# The Poincaré–Bertrand formula and the norm of van Kampen modes

Integrals without limits run over the real line, and $P$ denotes the principal value, with a symmetric gap around the pole. Let $F(t,s)$ be Hölder continuous with exponent $0<\alpha<1$, and let $|F|$ and its local Hölder constant be bounded by $C(1+|t|)^{-1}(1+|s|)^{-1}$. Then for real $x$

$$P\!\int\frac{dt}{t-x}\,P\!\int\frac{F(t,s)}{s-t}\,ds=-\pi^2F(x,x)+\int ds\,P\!\int\frac{F(t,s)}{(t-x)(s-t)}\,dt. \tag{1}$$

## Comments on the formula

**Why the last integral over $s$ carries no $P$.** For $s\ne x$ the two poles of the inner integral are separated by

$$\frac1{(t-x)(s-t)}=\frac1{s-x}\left[\frac1{t-x}-\frac1{t-s}\right].$$

The inner integral is therefore

$$K(s)=\frac{G(x,s)-G(s,s)}{s-x},\qquad G(x,s)=P\!\int\frac{F(t,s)}{t-x}\,dt .$$

By the Plemelj–Privalov theorem, $G$ is Hölder continuous with any exponent $\beta<\alpha$. Hence $K=O(|s-x|^{\beta-1})$ near $s=x$, while the bound on $F$ gives $K=O(s^{-2})$ at infinity. The integral of $K$ converges absolutely.

**Where $\pi^2$ comes from.** For a decaying Hölder density $\psi$, Plemelj's formula states that

$$\int\frac{\psi(t)}{t-z}\,dt\;\to\;P\!\int\frac{\psi(t)}{t-x}\,dt+i\pi\psi(x)\qquad(z\to x+i0).$$

Move the outer pole in (1) to $z=x+i\delta$ with $\delta>0$, and cut out the strip $|s-t|<d$. Fubini's theorem now permits the interchange, and the strip contributes $O(d^\alpha)$ in either order. Letting $d\to0$ and using partial fractions gives

$$\int\frac{dt}{t-z}\,P\!\int\frac{F(t,s)}{s-t}\,ds=\int\frac{\mathcal G(z,s)-G(s,s)}{s-z}\,ds,\qquad \mathcal G(z,s)=\int\frac{F(t,s)}{t-z}\,dt .$$

As $\delta\to0$, the left side tends to the left side of (1) plus $i\pi Q$, where $Q=P\int F(x,s)\,ds/(s-x)$.

On the right, $\mathcal G(z,s)$ differs from its boundary value $G(x,s)+i\pi F(x,s)$ by $O(\delta^\beta)$. Replacing it by that value changes the integral by $O(\delta^\beta\ln\delta)$, which vanishes in the limit. Plemelj's formula then applies a second time, with

$$\psi(s)=G(x,s)-G(s,s)+i\pi F(x,s),\qquad\psi(x)=i\pi F(x,x).$$

The right side tends to $\int K\,ds+i\pi Q+(i\pi)^2F(x,x)$. The terms $i\pi Q$ cancel, and (1) is proved. Its extra term is the product of two half residues.

**A case in closed form.** Fix the sign of the Hilbert transform by

$$(Ha)(x)=\frac1\pi\,P\!\int\frac{a(t)}{t-x}\,dt .$$

By Cauchy's theorem, a function analytic in the upper half-plane, smooth up to the axis and of order $1/z$ at infinity has boundary values $Ha+ia$, where $a$ is its imaginary part. The function $-1/(z+i)$ gives the pair

$$a=\frac1{1+x^2},\qquad Ha=-\frac{x}{1+x^2}.$$

Take $F=a(t)a(s)$ and $x=0$. The left side of (1) is $-\pi\int(1+t^2)^{-2}dt=-\pi^2/2$. Since $K=\pi(1+s^2)^{-2}$, the reversed order gives $+\pi^2/2$. The difference is $-\pi^2F(0,0)$.

**Why the delta-function form has a plus sign.** Multiplying (1) by $-1$ turns $t-x$ into $x-t$. Removing the test function leaves

$$P\frac1{x-t}\,P\frac1{s-t}=P\frac1{s-x}\left[P\frac1{x-t}-P\frac1{s-t}\right]+\pi^2\delta(x-t)\,\delta(s-t).$$

The order of integration is part of this notation: $s$ comes first on the left, and $t$ comes first in the bracketed term.

**How $H^2=-1$ follows.** For any product $F=a(t)b(s)$ that meets the premises, $K=\pi b(s)[Ha(x)-Ha(s)]/(s-x)$. Dividing (1) by $\pi^2$ gives

$$H(a\,Hb)+H(b\,Ha)=Ha\,Hb-ab. \tag{2}$$

The choice $a=1$ violates the decay premise, so it is reached as a limit. Let $b$ be smooth and rapidly decreasing, and take $a=(1+t^2/R^2)^{-1}$, for which $Ha=-Rx/(R^2+x^2)$. As $R\to\infty$, $a\to1$ and $Ha\to0$; both stay bounded and have slopes of order $1/R$. Since $Hb=O(1/|t|)$, dominated convergence applies, and (2) becomes $H(Hb)=-b$.

## Comments on the plasma modes

**The model.** Consider a fully ionised, collisionless, unmagnetised hydrogen plasma, in SI units. The protons form a fixed uniform background of density $n$. The electrons have mass $m$, charge $-e$ and distribution $nf_0(v)$ in the velocity along the coordinate $X$, with

$$f_0=\frac{\varphi(y)}{v_t},\qquad\varphi(y)=\frac{e^{-y^2/2}}{\sqrt{2\pi}},\qquad y=\frac v{v_t},\qquad v_t^2=\frac{k_BT}{m}.$$

An electrostatic perturbation $n_1f(v,\tau)e^{ikX}$, with time $\tau$ and $k>0$, is kept to first order. The Vlasov equation and Gauss's law read

$$n_1(\partial_\tau f+ikvf)=\frac em\,nEf_0',\qquad ik\varepsilon_0E=-en_1\!\int f\,dv .$$

Eliminating $E$ gives $\partial_\tau f=-ikLf$, where

$$Lf=vf+\frac{\mu(v)}\pi\int f\,dv,\qquad\mu=\pi\kappa\,y\,\varphi(y),\qquad\kappa=\frac{ne^2}{\varepsilon_0mk^2v_t^2}.$$

**What fixes the coefficient of the delta function.** For each real phase velocity $u$, the equation $Lg_u=ug_u$ with $\int g_u\,dv=1$ is solved by the van Kampen mode

$$g_u(v)=\frac{\mu(v)}\pi\,P\frac1{u-v}+\lambda(u)\,\delta(v-u),\qquad\lambda=1+H\mu .$$

With $\int g_u\,dv=1$ inserted, the equation becomes $(u-v)g_u=\mu/\pi$, which leaves $\lambda$ free, because $(u-v)\delta(v-u)=0$. The condition on the integral then determines it.

To evaluate $\lambda$, put $w=-\pi H\varphi$. From $\varphi'=-y\varphi$ and $H(y\varphi)=yH\varphi+1/\pi$ follows $w'=1-yw$, with $w(0)=0$. Thus

$$w=e^{-y^2/2}\int_0^ye^{r^2/2}dr,\qquad\lambda=1+\kappa(1-yw)=1+\kappa\,{}_1F_1\!\left(1;\tfrac12;-\tfrac{y^2}2\right).$$

In functions of $u$, the variable $y$ stands for $u/v_t$.

**Where the formula enters the norm.** A superposition with a smooth, rapidly decreasing amplitude $A(u)$ is

$$f=\int A(u)\,g_u\,du=\lambda A+\mu\,HA .$$

Define the dual functions

$$h_u(v)=\frac{\mu(u)}\pi\,P\frac1{u-v}+\lambda(u)\,\delta(v-u),$$

so that $\int h_uf\,dv=\lambda f-\mu Hf$, evaluated at $u$. The transform $Hf$ contains one principal value inside another. Equation (2), with $a=\mu$ and $b=A$, reduces it to

$$Hf=HA+H(A\,H\mu)+H(\mu\,HA)=\lambda\,HA-\mu A .$$

The terms in $HA$ cancel in the projection, leaving

$$\lambda f-\mu\,Hf=NA,\qquad N=\lambda^2+\mu^2. \tag{3}$$

This is the meaning of the normalisation

$$\int h_u\,g_{u'}\,dv=N(u)\,\delta(u-u').$$

The part $\mu^2$ of the norm comes from the term $-ab$ in (2), and so from the Poincaré–Bertrand term.

**Why the modes are complete.** Equation (3) recovers $A$ when $f$ is known to be a superposition. To show that every smooth, rapidly decreasing $f$ is one, introduce the dielectric function

$$\epsilon(z)=1+\frac1\pi\int\frac{\mu(v)}{v-z}\,dv .$$

It is analytic in the upper half-plane, tends to 1 at infinity and has boundary values $\lambda+i\mu$. The single real zero of $\mu$ is at $v=0$, where $\lambda=1+\kappa>0$. The boundary curve therefore avoids the origin and the negative real axis. Thus $N>0$, and by the argument principle $\epsilon$ has no zero in the upper half-plane.

For real $f$, the quotient $(Hf+if)/(\lambda+i\mu)$ is then the boundary value of an analytic function of order $1/z$. It equals $HA+iA$, and its imaginary part is the $A$ of (3). Multiplying back by $\lambda+i\mu$ gives $f=\lambda A+\mu HA$. Complex $f$ follows by linearity.

**The spectrum of a density ripple.** Start from $f(v,0)=f_0(v)$. In $\lambda f_0-\mu Hf_0$ the terms in $w$ cancel, so

$$A(u)=\frac{(1+\kappa)\,\varphi(y)}{v_t\,N(y)}. \tag{4}$$

Each mode carries unit density. The relative amplitude of the ripple is therefore $\rho(\tau)=\int A(u)e^{-iku\tau}du$, with $\int A\,du=\rho(0)=1$. A Fourier transform of the density record yields $A$.

Three features of this spectrum serve as data. The first is its central value $A_0=A(0)$. The second is its second moment,

$$M=\int u^2A\,du=-\frac{\rho''(0)}{k^2}=\int L^2f_0\,dv=\int v\left(vf_0+\frac\mu\pi\right)dv,$$

where $\int Lf_0\,dv=0$ was used. For the third, let $\kappa$ be large enough that $\lambda$ turns from negative to positive at some $y>0$, as it does for the data below. The third feature is the height $A_p$ of the Langmuir peak, the local maximum of $A$ beside that zero of $\lambda$. Together,

$$A_0=\frac1{\sqrt{2\pi}\,v_t(1+\kappa)},\qquad M=v_t^2(1+\kappa),\qquad A_p=\frac{p(\kappa)}{v_t}, \tag{5}$$

with $p=(1+\kappa)\varphi(y_p)/N(y_p)$.

The peak position $y_p$ satisfies $N'+yN=0$, where primes denote derivatives in $y$. Since $y\lambda'=(1-y^2)(\lambda-1)-\kappa$ and $y\mu'=(1-y^2)\mu$, this condition becomes

$$(y^2-2)N=2\lambda\,(y^2-1-\kappa). \tag{6}$$

## Comments on inferring density and temperature

**The data.** The following readings are made for this exercise and rounded as data are. They describe a ripple of wavenumber $k$ = 250 cm⁻¹, which is taken as free of error.

| Quantity | Reading |
|---|---|
| Central value $A_0$ | 69.0 ns/m |
| Second moment $M$ | 4.98 × 10¹² m²/s² |
| Peak height $A_p$ | 775 ns/m |

Their relative errors $\xi_1,\xi_2,\xi_3$ are independent, with zero mean and standard deviation $\sigma$ = 2 %, rounding included. Errors are propagated to first order. The unknowns $T$ and $n$ follow from $v_t$ and $\kappa$ through

$$k_BT=mv_t^2,\qquad n=\frac{\varepsilon_0mk^2}{e^2}\,\kappa v_t^2 .$$

**Two readings give a closed solution.** The first two relations in (5) invert to

$$v_t=\sqrt{2\pi}\,A_0M,\qquad1+\kappa=\frac1{2\pi A_0^2M}.$$

A solution with positive density exists, and is unique, when $2\pi A_0^2M<1$. Here that product is 0.149, and $\kappa$ = 5.71.

Use the parameters $\theta_1=\ln v_t$, with $v_t$ in any fixed unit, and $\theta_2=\ln(1+\kappa)$. Their errors are $\delta\theta_1=\xi_1+\xi_2$ and $\delta\theta_2=-2\xi_1-\xi_2$. The physical parameters change by

$$\delta\ln T=2\,\delta\theta_1,\qquad\delta\ln n=2\,\delta\theta_1+c\,\delta\theta_2,\qquad c=1+\frac1\kappa .$$

Hence $\delta\ln n=[-2\xi_1+(\kappa-1)\xi_2]/\kappa$, and the standard deviations are

$$\frac{\sigma_T}T=2\sqrt2\,\sigma,\qquad\frac{\sigma_n}n=\frac{\sqrt{4+(\kappa-1)^2}}\kappa\,\sigma. \tag{7}$$

**The third reading tests the norm.** Its sensitivity to $\theta_2$ is $q=d\ln p/d\ln(1+\kappa)$. The shift of $y_p$ drops out of this derivative, because (4) is stationary there. Both $\lambda-1$ and $\mu$ are proportional to $\kappa$, so $\kappa\,\partial_\kappa N=2(N-\lambda)$ and

$$q=1-2c\left(1-\frac\lambda N\right)_{y=y_p}.$$

With the two-reading parameters, (5) and (6) predict a peak height of 707 ns/m. If the model holds, the logarithm of the ratio of reading to prediction is

$$\xi_3+\delta\theta_1-q\,\delta\theta_2=(1+2q)\xi_1+(1+q)\xi_2+\xi_3 .$$

Its standard deviation is $\sigma\sqrt D$, with $D=3+6q+5q^2$. The observed logarithm is 0.092, which lies within the standard deviation of 0.11.

**All three readings together.** Let the vector $\mathbf r$ hold the logarithms of reading over model value for $A_0$, $M$ and $A_p$, and minimise $|\mathbf r|^2$. By (5), the Jacobian of the logarithms of the model values with respect to $(\theta_1,\theta_2)$ is

$$J=\begin{pmatrix}-1&-1\\2&1\\-1&q\end{pmatrix},\qquad(J^TJ)^{-1}=\frac1D\begin{pmatrix}2+q^2&q-3\\q-3&6\end{pmatrix}.$$

A Gauss–Newton step adds $(J^TJ)^{-1}J^T\mathbf r$ to the parameters, with (6) solved anew each time. Three steps are taken from the two-reading solution; a fourth moves each parameter by less than a millionth. At the fit, $y_p$ = 3.14 and $q$ = 1.85.

Errors in the data displace the fit by $(J^TJ)^{-1}J^T\boldsymbol\xi$, so its covariance is $\sigma^2(J^TJ)^{-1}$. Projecting on the gradients $(2,0)$ of $\ln T$ and $(2,c)$ of $\ln n$ gives

$$\frac{\sigma_T}T=2\sigma\sqrt{\frac{2+q^2}D},\qquad\frac{\sigma_n}n=\sigma\sqrt{\frac{4(2+q^2)+4c(q-3)+6c^2}D}. \tag{8}$$

| Inferred quantity | Two readings, errors from (7) | Three readings, errors from (8) |
|---|---|---|
| $v_t$ in km/s | 861 | 842 |
| $\kappa$ | 5.71 | 5.96 |
| $k_BT$ in eV | 4.22 | 4.03 |
| $\sigma_T/T$ in % | 5.7 | 1.7 |
| $n$ in m⁻³ | 8.32 × 10¹⁷ | 8.30 × 10¹⁷ |
| $\sigma_n/n$ in % | 1.8 | 1.8 |

The residual left by the fit is the projection of $\boldsymbol\xi$ on the direction $(1+2q,\,1+q,\,1)$, which is orthogonal to both columns of $J$. Thus $\chi^2=|\mathbf r|^2/\sigma^2$ has mean 1, and the readings give 0.70.

The peak height reduces the temperature error by a factor of 3.4 and changes the density error by less than a twentieth of itself. The density is proportional to $\kappa v_t^2=M-v_t^2$, in which the subtracted term is the fraction $1/(1+\kappa)$ = 0.14 of the directly measured $M$.

**What the fit owes to the Poincaré–Bertrand term.** At the fitted peak, $\mu^2$ makes up 94 % of the norm $N$. The fitted $\lambda$ equals −0.67 at $y=2$ and passes through zero at $y$ = 3.08, where $\mu^2$ is the whole norm. Interchanging the principal values without the extra term would put $\lambda^2$ in place of $N$ in (4). The amplitude would then have a non-integrable pole at that zero, and neither $A_p$ nor $M$ would be finite. With the full norm, numerical integration of (4) gives $\int A\,du$ = 1.0000, as the initial condition requires.

What would the spectrum look like without the Poincaré–Bertrand term? The plot shows (4) at the fitted $v_t$ = 842 km/s and $\kappa$ = 5.96, once with the full norm and once with $\lambda^2$ alone, the second curve cut off at 1 × 10⁵ ns/m. The two agree at $u=0$, where $\mu$ vanishes, but $\lambda^2$ alone gives poles at both zeros of $\lambda$, $u$ = 1330 and 2600 km/s, whereas the full norm removes the first and turns the second into the finite Langmuir peak that meets the reading $A_p$.

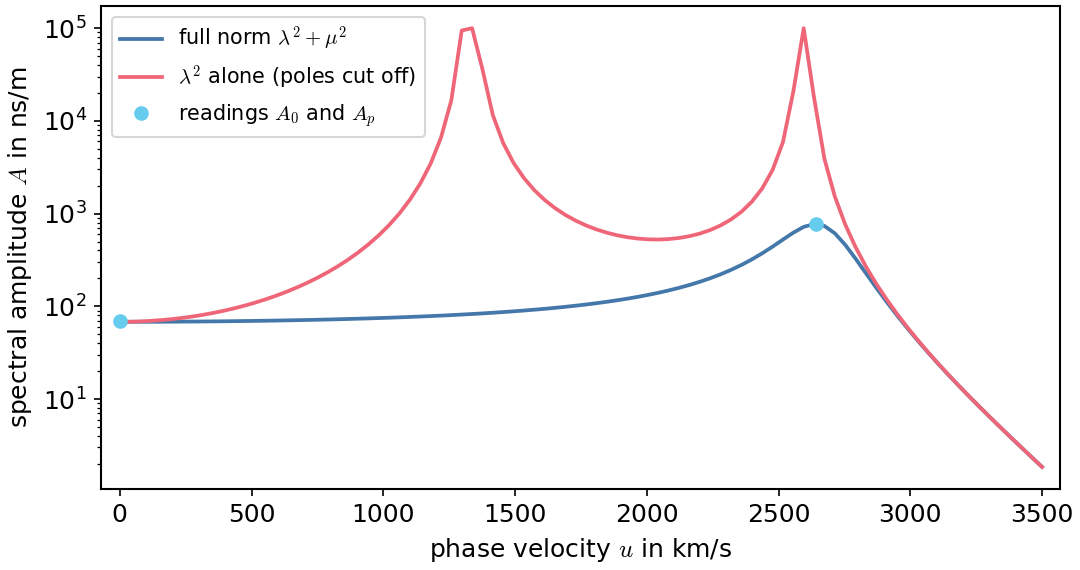

